# Limits and scaling of the augmented Hessian step

## The step and its bounds

Parametrize real restricted Hartree–Fock (RHF) orbitals by occupied–virtual rotation angles $s$, in radians. To second order the energy changes by $q=g^Ts+\tfrac12s^THs$. Work in the eigenbasis of the symmetric Hessian $H$, with eigenvalues $h_1<h_2\le\dots$ and gradient components $g_i$. Take $g_1\ne0$ and a scale $a>0$, and let $\mu$ be the lowest eigenvalue of

$$M=\begin{pmatrix}0&ag^T\\ ag&H\end{pmatrix}.$$

Writing its eigenvector as $(1,as)$ gives

$$s=-(H-\mu)^{-1}g,\qquad \mu=a^2g^Ts=-a^2\sum_i\frac{g_i^2}{h_i-\mu}.\tag{1}$$

**Predict:** does $s$ point downhill when $h_1<0$?

Cauchy interlacing, applied to each diagonal block, gives $\mu\le\min(0,h_1)$. As $\mu$ rises from $-\infty$ to $h_1$, the last expression in (1) falls from $0$ to $-\infty$, so the root lies strictly below both bounds. Hence $H-\mu$ is positive definite and $g^Ts=\mu/a^2<0$: the step descends. Substituting $Hs=\mu s-g$ gives

$$q=\frac{\mu\,(1+a^2|s|^2)}{2a^2}<0.$$

The Hellmann–Feynman theorem gives

$$\frac{d\mu}{da}=\frac{2\mu}{a(1+a^2|s|^2)}<0.$$

Every denominator $h_i-\mu$ therefore grows with $a$, and $|s|$ falls.

## Dimensions

The quantities $g$, $H$ and $\mu$ are energies, while $a$ and $s$ are pure numbers. Rescaling all energies leaves $s$ unchanged. Both $\mu$ and $as$ depend on $a$ and $g$ through the product $ag$.

**Predict:** which ratio controls a single mode of curvature $h\ne0$?

It is $x=a|g|/|h|$. Solving $\mu(\mu-h)=a^2g^2$ gives

$$a|s|=\frac{\sqrt{1+4x^2}-\operatorname{sgn}h}{2x}.$$

| Curvature | $x\ll1$ | $x\gg1$ |
|---|---|---|
| $h>0$ | $x-x^3+\dots$ | $1-1/(2x)+\dots$ |
| $h<0$ | $1/x+x+\dots$ | $1+1/(2x)+\dots$ |

In both rows the leading terms cross at $x=1$.

## Large scale or large gradient

**Predict:** does curvature survive as $ag$ grows?

Put $G=|g|$ and $\eta=g^THg/G^2$. Expanding (1) in $h_i/\mu$ gives $\mu^2=a^2G^2(1+\eta/\mu+\dots)$ and $|s|=(G/|\mu|)(1+\eta/\mu+\dots)$. Thus

$$\mu=-aG+\frac\eta2+\dots,\qquad |s|=\frac1a\left(1-\frac{\eta}{2aG}+\dots\right).\tag{2}$$

The step tends to steepest descent with length $1/a$, and curvature enters as a correction. The expansion requires $a\gg a_L=\max_i|h_i|/G$.

## Small gradient near a minimum

**Predict:** does the shift spoil Newton's quadratic convergence?

For $h_1>0$, define $A=g^TH^{-1}g$ and the Newton step $s_N=-H^{-1}g$. Expanding in $\mu/h_i$ gives $\mu=-a^2(A+\mu|s_N|^2+\dots)$, so

$$\mu=-a^2A\,(1-a^2|s_N|^2+\dots),\qquad s=s_N+a^2AH^{-2}g+\dots$$

This requires $a^2A\ll h_1$, which places the crossover at $a^2A\approx h_1$. At fixed $a$, $\mu=O(G^2)$ and $s-s_N=O(G^3)$. With bounded third derivatives, the next gradient is

$$g+Hs+O(|s|^2)=\mu s+O(|s|^2)=O(G^2).$$

Convergence remains quadratic.

## Small gradient near a saddle

**Predict:** for $h_1<0$, does the step vanish with the gradient?

Interlacing now keeps $\mu$ away from zero. Put $\delta=h_1-\mu$, so that $|s_1|=|g_1|/\delta$, and define

$$R=\sum_{i>1}\frac{g_i^2}{h_i-h_1},\qquad W=\sum_{i>1}\frac{g_i^2}{(h_i-h_1)^2},\qquad a_c^2=\frac{|h_1|}{R},$$

taking $R>0$. For $\delta\ll h_2-h_1$, equation (1) becomes

$$(1+a^2W)\,\delta^2+|h_1|\left(1-\frac{a^2}{a_c^2}\right)\delta=a^2g_1^2+O(\delta^3).\tag{3}$$

For small $ag$, the leading solution is $\delta=a^2g_1^2/|h_1|$. One iteration gives

$$|s_1|=\frac{|h_1|}{a^2|g_1|}\left(1-\frac{a^2}{a_c^2}+\frac{a^2g_1^2}{h_1^2}+\dots\right).\tag{4}$$

At fixed $a$ the step diverges as the gradient is scaled to zero.

**Predict:** what happens if $g_1\to0$ while the other components stay fixed?

- For $a<a_c$, the linear term of (3) dominates, and $|s_1|\propto1/|g_1|$.
- For $a=a_c$, that term vanishes, and $|s_1|\to\sqrt{a_c^{-2}+W}$.
- For $a>a_c$, the other modes alone give (1) a root below $h_1$. Then $\delta$ stays finite and $|s_1|\propto|g_1|$.

At $g_1=0$ and $a<a_c$, the lowest eigenvector of $M$ is the pure unstable mode. Its first component vanishes, so it cannot be written as $(1,as)$.

## Numbers for a model saddle

Let two rotations model an RHF saddle of a C₂ fragment in a process plasma. In hartree, assume $h_1$ = −0.05, $h_2$ = 0.45, $g_1$ = 0.005 and $g_2$ = 0.05. The results belong to this model. Its crossovers are $a_c$ = 3.16 and $a_L$ = 8.96.

**Predict:** on which side of $a_c$ is the step longer than a radian?

Diagonalizing $M$ shows that the long step lies below $a_c$:

| $a$ | $\mu$ (hartree) | $\lvert s_1\rvert$ (rad) | $\lvert s\rvert$ (rad) |
|---|---|---|---|
| 1 | −0.05055 | 9.11 | 9.11 |
| 3.16 | −0.06510 | 0.331 | 0.345 |
| 10 | −0.3296 | 0.0179 | 0.0666 |
| 100 | −4.808 | 0.00105 | 0.00957 |

For the first row, (4) gives $|s_1|\approx$ 9.10. For the second, the crossover limit gives $|s_1|\approx$ 0.332. For the last, (2) gives $|s|\approx$ 0.00956.

Because $|s|$ falls monotonically, an assumed trust radius of 0.5 rad fixes a unique scale, $a$ = 2.86. There $s_1$ = −0.490 rad and $q$ = −0.0112 hartree. Newton's step instead has $s_1$ = 0.100 rad: it moves in the opposite direction along the unstable mode, climbing toward the saddle.

The step length $|s|$ and its unstable component $|s_1|$ are plotted against $a$, with the model's curvatures and gradient held fixed. At small $a$ the step lies almost entirely along the unstable mode and follows the leading term of (4), then drops steeply through the trust radius just below $a_c$ = 3.16. Beyond $a_L$ = 8.96 it approaches the steepest-descent length $1/a$ of (2), and $|s_1|$ is only a small part of it.

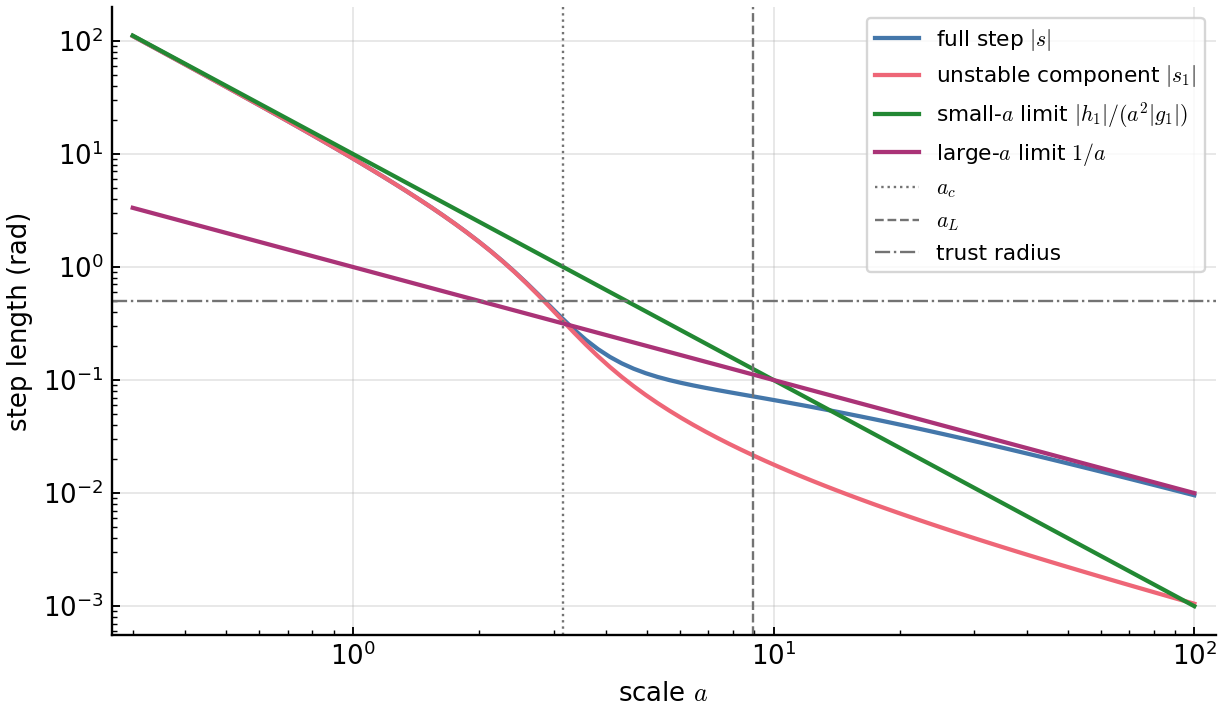

